## Spectrum of a buried layer by superposition

Photoelectrons from different depths contribute independently to the spectrum $J(E)$ that leaves a sample. If every region has the same inelastic mean free path $\lambda$ and the same loss probabilities, spectra for different depth ranges can therefore be added and subtracted. The example is a calculated doublet resembling Fe 2p, with straight-line transport, $\lambda=1.4$ nm independent of energy, and emission at 30° from the surface normal. The emitters fill the whole solid, only its outer 2.4 nm (thin film), or everything below an emitter-free cover 1.0 nm thick. Their density is the same in all three cases.

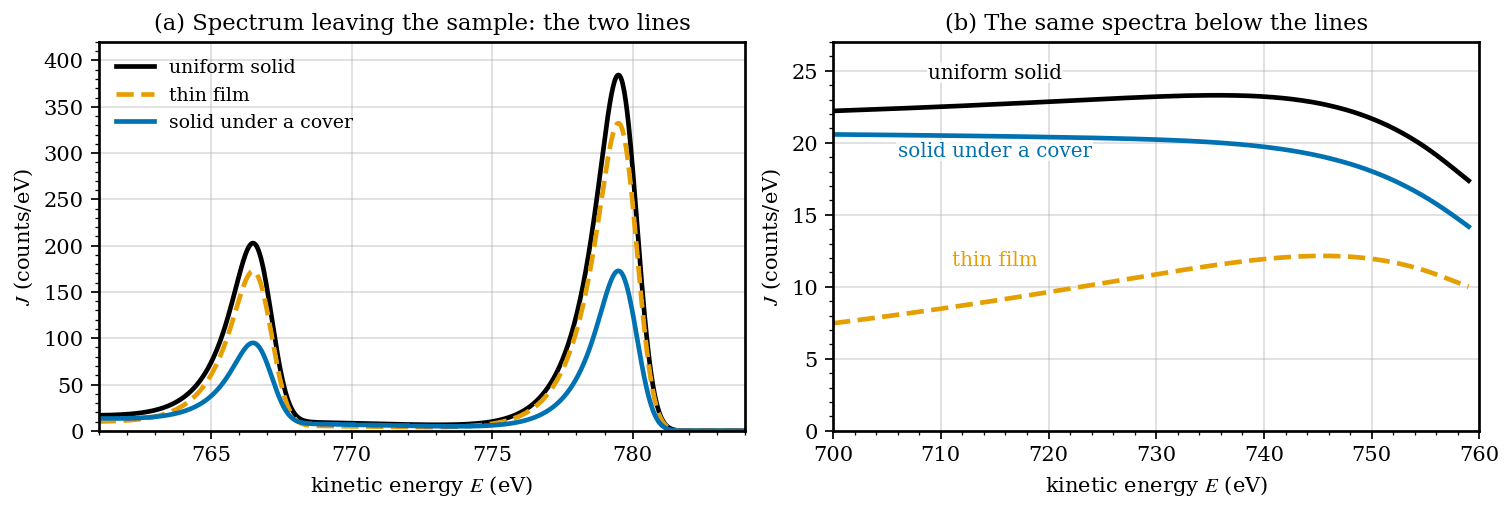

The film and the covered solid overlap between depths of 1.0 and 2.4 nm. Added together, they count this interval twice and every other depth once. Subtracting the uniform solid leaves the spectrum of a buried layer, which is not drawn:

$$
J_{\rm buried}=J_{\rm film}+J_{\rm covered}-J_{\rm uniform}.
$$

Applied to the maxima near 779.5 eV in panel (a), the formula gives a buried-layer peak of about 120 counts/eV. The three curves at 720 eV in panel (b) give its background there, about 7 counts/eV. The peak-to-background ratio is thus about 17. The black curves alone, read at the same two energies, give the uniform solid the same ratio within reading accuracy.

This agreement results from two opposing changes. Removing the shallow emitters takes away mainly electrons that escape without loss, which lowers the ratio. Removing the deep emitters takes away mainly electrons that have lost energy, which raises it. For this layer the two changes balance near 720 eV, so a ratio taken at that energy cannot distinguish the layer from a uniform solid with a lower density of emitters.

The shape of the background can. Repeating the construction at 740 and 700 eV gives about 8.5 and 6 counts/eV: towards lower kinetic energy, the buried-layer background falls by roughly 30%, whereas the black curve barely changes over the same interval. Electrons arriving at 700 eV have lost more energy, and more of them have collided several times. Such electrons come preferentially from long paths, which the buried layer lacks.

For real samples, the subtraction requires spectra on a common intensity scale. It also fails to isolate the layer exactly if the cover scatters electrons differently from the emitting material, as a contamination layer on a metal generally does.